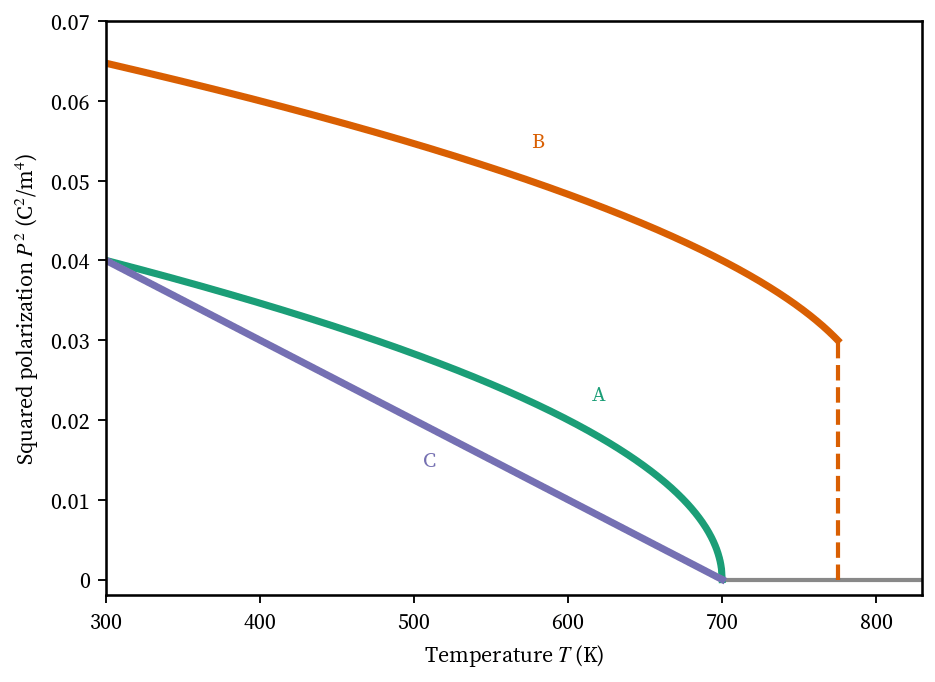

The vertical axis of this figure can be read as an entropy scale. The curves come from a Landau mean-field model of a uniform ferroelectric in zero field, with three choices of the higher-order terms in its free energy. Temperature enters the polar part of that energy only through the term $-\tfrac12 a(T_0-T)P^2$, where $P$ is the polarization, $T_0 = 700$ K and $a = 5.0\times10^{6}$ J m/(C² K). Since $P$ always sits at a minimum of the energy, its own change with temperature adds nothing to the first derivative, and the entropy per volume due to polar order is

$$s = -\tfrac12 aP^2 .$$

Each drop of 0.01 C²/m⁴ on the axis is therefore a gain in entropy of 0.025 J/(cm³ K).

Now follow curve B on warming to its dashed line. There the polarization vanishes at a single temperature, so the entropy gained must be paid for by heat absorbed at that temperature, the latent heat:

$$L = T_c\,\Delta s = \tfrac12 a\,T_c\,\Delta(P^2).$$

Read the height of the dashed line and the temperature $T_c$ at which it stands. Your product should come to about 58 J/cm³.

The same scale shows how much happens before the jump. Compare B's fall between 300 K and the top of the dashed line with the length of the line itself. The gradual fall is the larger of the two: over this range, more than half of the entropy is gained while the material is still polar.

Curve A also ends steeply, but its latent heat is zero. It reaches the axis with a vertical tangent, not a vertical step: choose a narrower and narrower interval below 700 K, and the drop in $P^2$ within it shrinks to nothing. What the steepness does is concentrate the heat near the transition. Compare the heights of A and C at 600 K to find how many times more entropy A gains over the last 100 K.